\section*{What the gain of a self-biased inverter reveals}

\subsection*{Model and data}

A CMOS inverter runs from $V_{DD}=2.5$~V. A resistor joins output to input, and a small signal enters through a capacitor. The gates draw no direct current, so the inverter rests at its switching point, $V_{in}=V_{out}=V_M$. For the signal we take the resistor as infinite, the output as unloaded and the transistors as free of capacitance. In saturation they obey
\begin{equation}
\begin{aligned}
I_n&=\tfrac12 k_n(V_{in}-V_{Tn})^2(1+\lambda_nV_{out}),\\
I_p&=\tfrac12 k_p(V_{DD}-V_{in}-V_{Tp})^2\,[1+\lambda_p(V_{DD}-V_{out})].
\end{aligned}
\label{eq:law}
\end{equation}
The threshold magnitudes $V_{Tn},V_{Tp}$ and current factors $k_n,k_p$ are positive. The channel-length modulation coefficients $\lambda_n,\lambda_p$ are non-negative and not both zero. The gain is $A=dV_{out}/dV_{in}$ at $V_M$, with magnitude $G$.

The following readings were made for this exercise and rounded. Their errors are independent, with the standard deviations shown; $V_{DD}$ is taken as error-free.

\begin{center}
\begin{tabular}{lll}
Quantity & Reading & Uncertainty\\ \hline
$V_{Tn}$ & 0.50 V & 10 mV\\
$V_{Tp}$ & 0.60 V & 10 mV\\
$V_M$ & 0.97 V & 10 mV\\
Supply current $I$ & 0.90 mA & 1\,\%\\
$G$ & 133 & 2\,\%
\end{tabular}
\end{center}

Find $\Lambda=\lambda_n+\lambda_p$, $k_n$ and $k_p$. Answer each question before reading on.

\subsection*{Step 1: the bias point}

\emph{Predict: are both transistors saturated?}

Each gate sits at its drain potential, so each drain--source voltage exceeds the overdrive by a threshold, and both are saturated. With $U=V_{DD}-V_M=1.53$~V, the overdrives are
\begin{equation}
\begin{aligned}
a&\equiv V_{ovn}=V_M-V_{Tn}=0.47\ \mathrm{V},\\
b&\equiv V_{ovp}=U-V_{Tp}=0.93\ \mathrm{V}.
\end{aligned}
\end{equation}

\subsection*{Step 2: the gain}

\emph{Predict: if $k_n$ and $k_p$ are both doubled, what happens to $G$?}

Differentiating \eqref{eq:law} at $I_n=I_p=I$ gives transconductances $2I/a$ and $2I/b$, and output conductances $I\ell_n$ and $I\ell_p$, where
\begin{equation}
\ell_n=\frac{\lambda_n}{1+\lambda_nV_M},\qquad
\ell_p=\frac{\lambda_p}{1+\lambda_pU}.
\label{eq:ell}
\end{equation}
The currents stay equal when the input moves, so
\begin{equation}
2I\left(\frac1a+\frac1b\right)dV_{in}+I(\ell_n+\ell_p)\,dV_{out}=0 .
\end{equation}
The current cancels. Writing $L=\ell_n+\ell_p$,
\begin{equation}
A=-\frac2L\left(\frac1a+\frac1b\right)
\approx-\frac{2\,(1/V_{ovn}+1/V_{ovp})}{\lambda_n+\lambda_p},
\label{eq:gain}
\end{equation}
where the last form requires $\lambda_nV_M\ll1$ and $\lambda_pU\ll1$. A common factor in $k_n$ and $k_p$ also cancels from $I_n=I_p$, leaving $V_M$ and the overdrives unchanged. Doubling therefore doubles $I$ and leaves $G$ alone.

\subsection*{Step 3: the inversion}

Equation \eqref{eq:gain} gives
\begin{equation}
L=\frac2G\left(\frac1a+\frac1b\right)=0.0482\ \mathrm{V^{-1}},
\label{eq:L}
\end{equation}
which is the small-$\lambda$ estimate of $\Lambda$. In the same limit \eqref{eq:law} gives $\hat k_n=2I/a^2=8.15$~mA/V$^2$ and $\hat k_p=2I/b^2=2.08$~mA/V$^2$.

\emph{Predict: is $L$ above or below $\Lambda$, and can the readings separate $\lambda_n$ from $\lambda_p$?}

Solving \eqref{eq:ell} and \eqref{eq:law} without that limit yields
\begin{equation}
\begin{aligned}
\lambda_n&=\frac{\ell_n}{1-\ell_nV_M}, & k_n&=\hat k_n(1-\ell_nV_M),\\
\lambda_p&=\frac{\ell_p}{1-\ell_pU}, & k_p&=\hat k_p(1-\ell_pU).
\end{aligned}
\label{eq:family}
\end{equation}
Here $LV_M<LU<1$, so every split of $L$ into non-negative parts gives an admissible model that reproduces all five readings. The two coefficients cannot be separated, but their sum can be bounded.

At fixed $L$, the sum $\Lambda$ is convex in $\ell_n$, with derivative $(1-\ell_nV_M)^{-2}-(1-\ell_pU)^{-2}$. Its minimum lies at $\ell_nV_M=\ell_pU$, that is, $\ell_n=LU/V_{DD}$. Its maximum lies at an endpoint, namely $\ell_n=0$ because $U>V_M$. Hence
\begin{equation}
\frac{L}{1-LV_MU/V_{DD}}\le\Lambda\le\frac{L}{1-LU}.
\label{eq:bounds}
\end{equation}
Thus $\Lambda$ exceeds $L$ by between 2.9\,\% and 8.0\,\%.

\subsection*{Step 4: the errors}

\emph{Predict: which threshold error matters more, and when does an error in $V_M$ drop out?}

Work to first order, with $\delta a=\delta V_M-\delta V_{Tn}$ and $\delta b=-\delta V_M-\delta V_{Tp}$. Logarithmic differentiation of \eqref{eq:L} gives
\begin{equation}
\frac{\delta L}{L}=-\frac{\delta G}{G}+\frac{a-b}{ab}\,\delta V_M
+\frac{b\,\delta V_{Tn}}{a(a+b)}+\frac{a\,\delta V_{Tp}}{b(a+b)}.
\end{equation}
The threshold of the transistor with the smaller overdrive weighs more, here by $(b/a)^2=3.9$. The $V_M$ term vanishes for equal overdrives. In the order written, the four terms contribute 2\,\%, 1.1\,\%, 1.4\,\% and 0.36\,\%. Added in quadrature they give 2.7\,\%, or $\sigma_L=0.0013$~V$^{-1}$.

Each bound $B$ in \eqref{eq:bounds} moves by $\delta B=(B/L)^2\,\delta L+\eta B^2\,\delta V_M$, with $\eta=(U-V_M)/V_{DD}$ for the lower bound and $\eta=-1$ for the upper. Collecting the two terms in $\delta V_M$ before adding in quadrature gives the lower and upper bounds uncertainties of 0.0014 and 0.0015~V$^{-1}$. More precise readings would sharpen the bounds without closing the gap between them.

For the current factors,
\begin{equation}
\begin{aligned}
\frac{\delta\hat k_n}{\hat k_n}&=\frac{\delta I}{I}-\frac{2(\delta V_M-\delta V_{Tn})}{a},\\
\frac{\delta\hat k_p}{\hat k_p}&=\frac{\delta I}{I}+\frac{2(\delta V_M+\delta V_{Tp})}{b},
\end{aligned}
\end{equation}
giving uncertainties of 6.1\,\% and 3.2\,\%.

\subsection*{Step 5: the check}

The readings were generated from \eqref{eq:law} with the listed thresholds and the assumed model parameters below. The inferred ranges follow from \eqref{eq:family} and \eqref{eq:bounds} at the central readings, as $\ell_n$ runs from $0$ to $L$.

\begin{center}
\begin{tabular}{lll}
Parameter & Assumed & Inferred range\\ \hline
$\lambda_n+\lambda_p$ (V$^{-1}$) & $0.02+0.03$ & 0.0496 to 0.0520\\
$k_n$ (mA/V$^2$) & 8 & 7.77 to 8.15\\
$k_p$ (mA/V$^2$) & 2 & 1.93 to 2.08
\end{tabular}
\end{center}

Each range contains its assumed value.

The plot compares the exact sum $\Lambda$ from \eqref{eq:family} with the small-$\lambda$ estimate $L$ and the assumed sum, as the share $\ell_n/L$ varies with all five readings held at their central values. The exact sum lies above $L$ for every split, falling from its upper bound of 0.0520~V$^{-1}$ at $\ell_n=0$ to its lower bound of 0.0496~V$^{-1}$ at $\ell_n/L=U/V_{DD}=0.61$ before rising again. It crosses the assumed value twice, but every point on it reproduces the readings equally well.

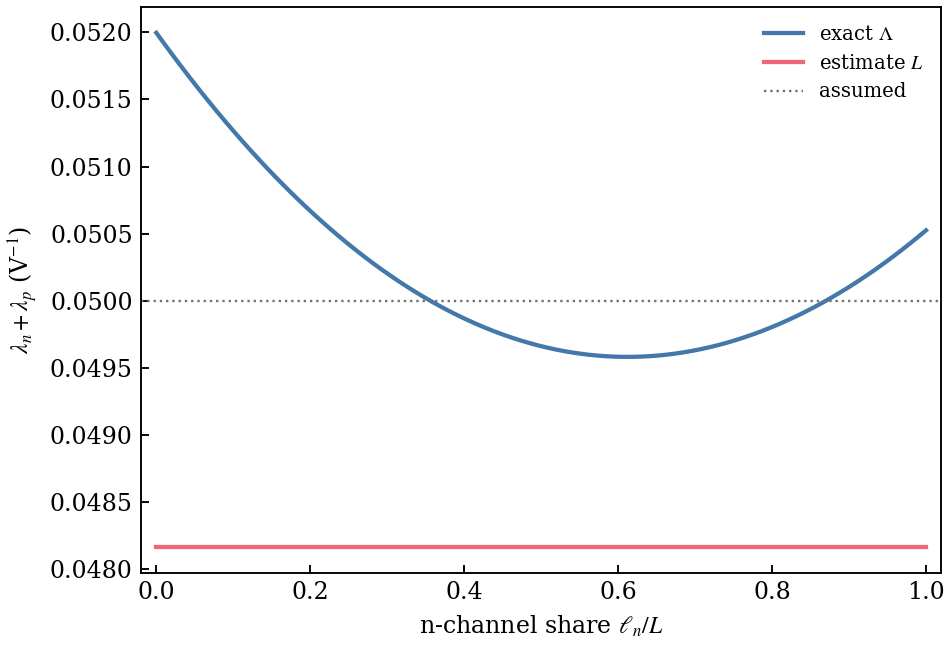

